\section*{Cross-sectional and thickness Guinier laws}

I write $I(\mathbf q)$ for the differential scattering cross-section of one homogeneous particle of volume $V$ whose scattering length density differs from that of the homogeneous matrix by $\Delta\rho$. In the single-scattering (Born) approximation
\begin{equation}
I(\mathbf q)=(\Delta\rho)^2\left|\int_V e^{-i\mathbf q\cdot\mathbf r}\,d^3r\right|^2=(\Delta\rho\,V)^2\,\bigl|\langle e^{-i\mathbf q\cdot\mathbf r}\rangle\bigr|^2 ,
\end{equation}
where $\langle\cdot\rangle$ is the mean over the particle volume. The modulus of the scattering vector is $q=(4\pi/\lambda)\sin\theta$, with wavelength $\lambda$ and scattering angle $2\theta$. All particle orientations are equally probable, and $I(q)$ is the orientation average. I also write $\operatorname{sinc}y=\sin y/y$, with $\operatorname{sinc}0=1$.

My route is to split the particle into its long directions and its short directions. The long ones give a power of $q$, the short ones a Guinier exponential.

\subsection*{Problem 1. Where do the factors in the exponent come from?}

A homogeneous figure in $d$ dimensions has its centroid at the origin and the mean square radius $R_d^2=\langle|\mathbf r|^2\rangle$. Find $|\langle e^{-i\mathbf k\cdot\mathbf r}\rangle|^2$ through order $k^2$, averaged over the directions of $\mathbf k$ in these $d$ dimensions. Evaluate $R_d^2$ for a disc of radius $R$ and for a line segment of length $T$.

\paragraph{Solution.}
I first fix the direction of $\mathbf k$ and call the coordinate along it $x$. The squared modulus is a mean over two independent points of the figure:
\begin{equation}
\bigl|\langle e^{-ikx}\rangle\bigr|^2=\langle e^{-ik(x-x')}\rangle
=1-\frac{k^2}{2}\langle(x-x')^2\rangle+O(k^4).
\end{equation}
The odd orders vanish because exchanging the two points reverses the sign of $x-x'$. Since $\langle x\rangle=0$ and the points are independent, $\langle(x-x')^2\rangle=2\langle x^2\rangle$, so the quadratic term is $-k^2\langle x^2\rangle$.

Now I average over directions. The mean squares along $d$ perpendicular axes add up to $R_d^2$, and after the average each axis has the same share. Therefore
\begin{equation}
\overline{\bigl|\langle e^{-i\mathbf k\cdot\mathbf r}\rangle\bigr|^2}
=1-\frac{k^2R_d^2}{d}+O(k^4),
\end{equation}
which agrees through order $k^2$ with
\begin{equation}
\exp\!\left(-\frac{k^2R_d^2}{d}\right).
\end{equation}
A whole particle has $d=3$, a rod cross-section $d=2$, and a plate thickness $d=1$. This is the origin of the divisors 3, 2 and 1 in the three Guinier exponents.

For the disc and the segment I get
\begin{align}
R_c^2&=\frac{1}{\pi R^2}\int_0^R r^2\,2\pi r\,dr=\frac{R^2}{2},\\
R_t^2&=\frac1T\int_{-T/2}^{T/2}x^2\,dx=\frac{T^2}{12}.
\end{align}

\subsection*{Problem 2. How much does the length of a thin needle contribute?}

Take a needle of length $L$ and vanishing cross-section. Find its orientation average for $qL\gg1$ and bound the relative error at finite $qL$.

\paragraph{Solution.}
Let $\mu$ be the cosine of the angle between $\mathbf q$ and the needle. The mean phase factor along the needle is $\operatorname{sinc}(qL\mu/2)$. For random orientation $\mu$ is uniformly distributed, and the square is even in $\mu$, so I can average over $0\le\mu\le1$. With $a=qL/2$ and $t=a\mu$,
\begin{equation}
P_L=\int_0^1\operatorname{sinc}^2(a\mu)\,d\mu
=\frac1a\int_0^a\frac{\sin^2t}{t^2}\,dt .
\end{equation}
Integration by parts turns the integral up to infinity into Dirichlet's integral:
\begin{equation}
\int_0^\infty\frac{\sin^2t}{t^2}\,dt
=\left[-\frac{\sin^2t}{t}\right]_0^\infty+\int_0^\infty\frac{\sin2t}{t}\,dt=\frac\pi2 .
\end{equation}
The missing tail lies between zero and $\int_a^\infty t^{-2}dt=1/a$. Hence
\begin{equation}
P_L=\frac{\pi}{qL}\,(1-\epsilon),\qquad 0<\epsilon<\frac{4}{\pi qL}.
\end{equation}
The leading term is $\pi/(qL)$, approached from below. The orientations that supply it have $\mu$ of order $1/(qL)$, which means that the needle stands nearly perpendicular to $\mathbf q$.

\subsection*{Problem 3. What does the rod's cross-section add?}

Give the rod a finite cross-section that is the same along its length. Derive the cross-sectional Guinier law and specialise it to a circular rod.

\paragraph{Solution.}
Let $\Phi(k)$ be the squared mean phase factor of the cross-section, averaged over azimuth, for a transverse wavevector of modulus $k$. For a rod at cosine $\mu$ the transverse component is $q\sqrt{1-\mu^2}$. Length and cross-section factorise, so with $t=qL\mu/2$
\begin{equation}
\frac{I(q)}{(\Delta\rho V)^2}
=\frac{2}{qL}\int_0^{qL/2}\frac{\sin^2t}{t^2}\,
\Phi\!\left(q\sqrt{1-\Bigl(\tfrac{2t}{qL}\Bigr)^2}\right)dt .
\end{equation}
I hold $q$ and the cross-section fixed and let $L$ grow. A mean phase factor has modulus at most one, so the integrand is bounded by the integrable function $\sin^2t/t^2$. By dominated convergence I may take the limit inside the integral, where $\Phi$ tends to $\Phi(q)$:
\begin{equation}
I(q)\simeq(\Delta\rho V)^2\,\frac{\pi}{qL}\,\Phi(q),\qquad qL\gg1 .
\end{equation}
Problem 1 with $d=2$ supplies $\Phi$ at small $qR_c$. This gives
\begin{equation}
\boxed{\,I(q)\simeq(\Delta\rho V)^2\,\frac{\pi}{qL}\,
\exp\!\left(-\frac{q^2R_c^2}{2}\right),\quad qL\gg1,\ qR_c\ll1\,}
\end{equation}
with $R_c^2=R^2/2$ for a circular rod. Plotted as $\ln(qI)$ against $q^2$, the boxed expression is a straight line of slope $-R_c^2/2$, which is $-R^2/4$ for a circular rod.

As a check on the circular case I use its full factor,
\begin{equation}
\Phi(q)=\left[\frac{2J_1(qR)}{qR}\right]^2=1-\frac{q^2R^2}{4}+O(q^4R^4),
\end{equation}
whose quadratic term is the one in the exponential.

\subsection*{Problem 4. How much does the face of a thin disc contribute?}

Replace the rod by a circular disc of radius $b$ and vanishing thickness. Find its orientation average in closed form and its limit for $qb\gg1$.

\paragraph{Solution.}
Let $\alpha$ be the angle between $\mathbf q$ and the disc normal. The in-plane component of $\mathbf q$ is $q\sin\alpha$, and the mean phase factor of the face is $2J_1(z)/z$ with $z=x\sin\alpha$ and $x=qb$. The average over the hemisphere is
\begin{equation}
P_b=\int_0^{\pi/2}\left[\frac{2J_1(x\sin\alpha)}{x\sin\alpha}\right]^2\sin\alpha\,d\alpha .
\end{equation}
I insert the power series
\begin{equation}
J_1(z)^2=\sum_{m=0}^\infty\frac{(-1)^m(2m+2)!}{m!\,(m+2)!\,[(m+1)!]^2}\left(\frac z2\right)^{2m+2}
\end{equation}
and integrate term by term with
\begin{equation}
\int_0^{\pi/2}\sin^{2m+1}\alpha\,d\alpha=\frac{4^m(m!)^2}{(2m+1)!}.
\end{equation}
The factor $4^m$ cancels, and $(2m+2)\,m!=2\,(m+1)!$ leaves
\begin{equation}
P_b=\sum_{m=0}^\infty\frac{2(-1)^m x^{2m}}{(m+1)!\,(m+2)!}.
\end{equation}
This is the series of $J_1(2x)/x$ without its first term, up to sign and a factor $2/x^2$. Thus
\begin{equation}
P_b=\frac{2}{x^2}\left[1-\frac{J_1(2x)}{x}\right].
\end{equation}
Because $|J_1|\le1$, the relative distance from the leading term is at most $1/x$. With the face area $A=\pi b^2$ the limit becomes
\begin{equation}
P_b\simeq\frac{2}{q^2b^2}=\frac{2\pi}{q^2A},\qquad qb\gg1 .
\end{equation}
One long direction gave $q^{-1}$; two long directions give $q^{-2}$.

\subsection*{Problem 5. What does the plate's thickness add?}

Give the disc a thickness $T$ and derive the thickness Guinier law. State what another face shape needs for the same law to follow.

\paragraph{Solution.}
The component of $\mathbf q$ along the normal is $q\cos\alpha$, so the thickness multiplies the integrand of Problem 4 by $\operatorname{sinc}^2(\tfrac12qT\cos\alpha)$. I fix $q$ and $T$ and let $b$ grow.

Outside a cone $\alpha<\alpha_0$ the squared face factor times $x^2$ is at most $4J_1(x\sin\alpha)^2/\sin^2\alpha_0$. It tends to zero uniformly there, because $J_1(z)\to0$ for large $z$. The whole limit $x^2P_b\to2$ therefore comes from inside the cone, however narrow I choose it. Inside, the thickness factor tends to its value at $\alpha=0$ as $\alpha_0\to0$. Hence
\begin{equation}
I(q)\simeq(\Delta\rho V)^2\,\frac{2\pi}{q^2A}\,
\operatorname{sinc}^2\!\left(\frac{qT}{2}\right),\qquad qb\gg1 .
\end{equation}
The thickness is thus sampled along a single direction, the plate normal. Problem 1 with $d=1$ gives
\begin{equation}
\boxed{\,I(q)\simeq(\Delta\rho V)^2\,\frac{2\pi}{q^2A}\,
\exp\!\left(-q^2R_t^2\right),\quad R_t^2=\frac{T^2}{12},\ qb\gg1,\ qT\ll1\,}
\end{equation}

For another face, enlarged at fixed shape, I take as a premise that orientations outside any cone about the normal contribute a vanishing fraction. Let $g(\mathbf k)$ be the Fourier integral over the face. Near the normal $d\Omega=d^2k/q^2$ to leading order, and Parseval's theorem gives $\int|g|^2d^2k=4\pi^2A$. The hemisphere average of $|g/A|^2$ is then
\begin{equation}
\frac{1}{2\pi}\,\frac{1}{q^2}\,\frac{4\pi^2A}{A^2}=\frac{2\pi}{q^2A}.
\end{equation}
Under this premise the face enters through its area, and the boxed law keeps its form, with the condition $qb\gg1$ transferred to the lateral dimensions of the face.

\subsection*{Problem 6. How do two readings give a thickness, and on which side does it err?}

A sample holds $n$ equal plates per volume with uncorrelated positions, so that their intensities add. Let $\Sigma(q)$ be the cross-section per sample volume. Extract $T$ and the volume fraction $\varphi$ from $\Sigma_1$ and $\Sigma_2$ at $q_1<q_2$. Then compare the Guinier thickness $T_G$ with the thickness $T$ from the full sinc factor, for $q_2T/2<\pi$.

\paragraph{Solution.}
With $V=AT$ and $\varphi=nAT$, the plate law multiplied by $n$ reads
\begin{equation}
q^2\Sigma(q)=2\pi\varphi(\Delta\rho)^2T\,\exp\!\left(-\frac{q^2T^2}{12}\right).
\end{equation}
The face area has dropped out. The ratio of two readings also removes the prefactor. With
\begin{equation}
\Lambda=\ln\frac{q_1^2\Sigma_1}{q_2^2\Sigma_2}
\end{equation}
I find
\begin{equation}
T_G=\sqrt{\frac{12\,\Lambda}{q_2^2-q_1^2}},\qquad
\varphi_G=\frac{q_1^2\Sigma_1\,\exp(q_1^2T_G^2/12)}{2\pi(\Delta\rho)^2T_G}.
\end{equation}

For the comparison I use Euler's product $\operatorname{sinc}y=\prod_{m\ge1}(1-y^2/m^2\pi^2)$. For $0<y<\pi$ its logarithm expands into
\begin{equation}
-\ln\operatorname{sinc}^2y=2\sum_{m=1}^\infty\sum_{j=1}^\infty\frac1j\left(\frac{y^2}{m^2\pi^2}\right)^{j}
=\frac{y^2}{3}+w(y),
\end{equation}
where the terms with $j=1$ were summed with $\sum m^{-2}=\pi^2/6$. The remainder $w$ is a power series in $y^2$ with positive coefficients. The full factor therefore requires
\begin{equation}
\Lambda=\frac{(q_2^2-q_1^2)T^2}{12}+w\!\left(\frac{q_2T}{2}\right)-w\!\left(\frac{q_1T}{2}\right).
\end{equation}
Each power of $T$ on the right has a positive coefficient, so the right side rises with $T$ and at most one root lies in the stated range. The difference of the two $w$ terms is positive. Comparing with the definition of $T_G$ gives $T_G>T$: the Guinier evaluation errs towards thicker plates.

\subsection*{Problem 7. How thick are the model $\theta'$ plates in Al--Cu?}

I model an Al--Cu wiring metal with $\theta'$ precipitates as a homogeneous matrix that holds equal, flat, circular plates. Their normals are isotropically distributed and their positions uncorrelated. The assumed plate radius is $b=$ 100 nm, and the assumed X-ray contrast is $\Delta\rho=$ 10¹¹ cm$^{-2}$. The given readings, with the background removed, are $\Sigma_1=$ 30 cm$^{-1}$ at $q_1=$ 0.2 nm$^{-1}$ and $\Sigma_2=$ 3.6 cm$^{-1}$ at $q_2=$ 0.5 nm$^{-1}$. Find the thickness, the volume fraction and the number density of the plates, and check the plate law against the full orientation average.

\paragraph{Solution.}
The logarithm of the ratio is $\Lambda=$ 0.2877. The Guinier formula of Problem 6 turns it into
\[
T_G=\text{4.05}\ \text{nm},\qquad R_t=\frac{T_G}{\sqrt{12}}=\text{1.17}\ \text{nm}.
\]
I then solve the equation with the full sinc factor,
\begin{equation}
\Lambda=\ln\frac{\operatorname{sinc}^2(q_1T/2)}{\operatorname{sinc}^2(q_2T/2)},
\end{equation}
and obtain $T=$ 3.97 nm. It lies below $T_G$, as Problem 6 demands. Here $q_2T/2=$ 0.994, which is below $\pi$, so this root is the one in the stated range.

The two curves nearly coincide up to the second reading, and beyond it the full sinc factor bends below the straight Guinier line. They show $q^2\Sigma$ on a logarithmic scale against $q^2$, with the thickness held at $T_G=$ 4.05 nm for the exponential and at $T=$ 3.97 nm for the sinc factor. Both are drawn through the two given readings.

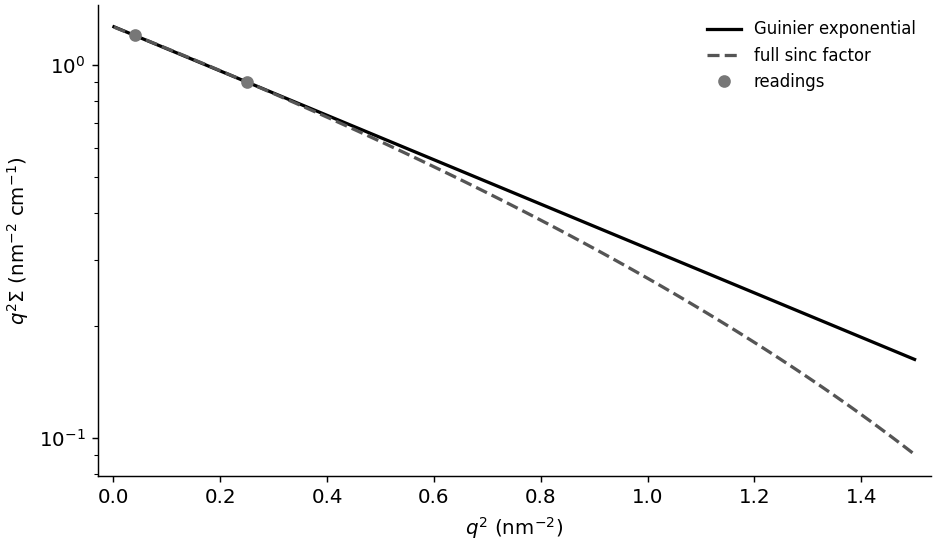

The volume fraction follows from the absolute level. In the sinc evaluation I replace the exponential by the full thickness factor:
\begin{equation}
\varphi=\frac{q_1^2\Sigma_1}{2\pi(\Delta\rho)^2T\,\operatorname{sinc}^2(q_1T/2)} .
\end{equation}
The two evaluations give

\begin{center}
\begin{tabular}{lcc}
Evaluation & Thickness (nm) & Volume fraction\\
\hline
Guinier exponential & 4.05 & 0.00498\\
Full sinc factor & 3.97 & 0.00507
\end{tabular}
\end{center}

The volume fraction scales as $(\Delta\rho)^{-2}$ and so rests on the assumed contrast; the thickness does not depend on it. The number density needs the assumed radius as well:
\begin{equation}
n=\frac{\varphi}{\pi b^2T},
\end{equation}
which is 4.06 × 10¹³ cm$^{-3}$ with the sinc values.

To check the premise of a wide face, I form $q_1b=$ 20.0 and $q_2b=$ 50.0. By Problem 4 the relative correction for a disc of vanishing thickness is at most $1/(qb)$, which is 0.050 at $q_1$ and 0.020 at $q_2$.

For the plate with its finite thickness $T$ I integrate over all orientations numerically:
\begin{equation}
P(q)=\int_0^{\pi/2}\operatorname{sinc}^2\!\left(\frac{qT\cos\alpha}{2}\right)
\left[\frac{2J_1(qb\sin\alpha)}{qb\sin\alpha}\right]^2\sin\alpha\,d\alpha .
\end{equation}
Divided by the Guinier form $(2\pi/q^2A)\exp(-q^2T^2/12)$, this gives 0.9958 at $q_1$ and 0.9981 at $q_2$. At both readings the thickness Guinier law thus reproduces the orientation average of the model plate within 2 percent.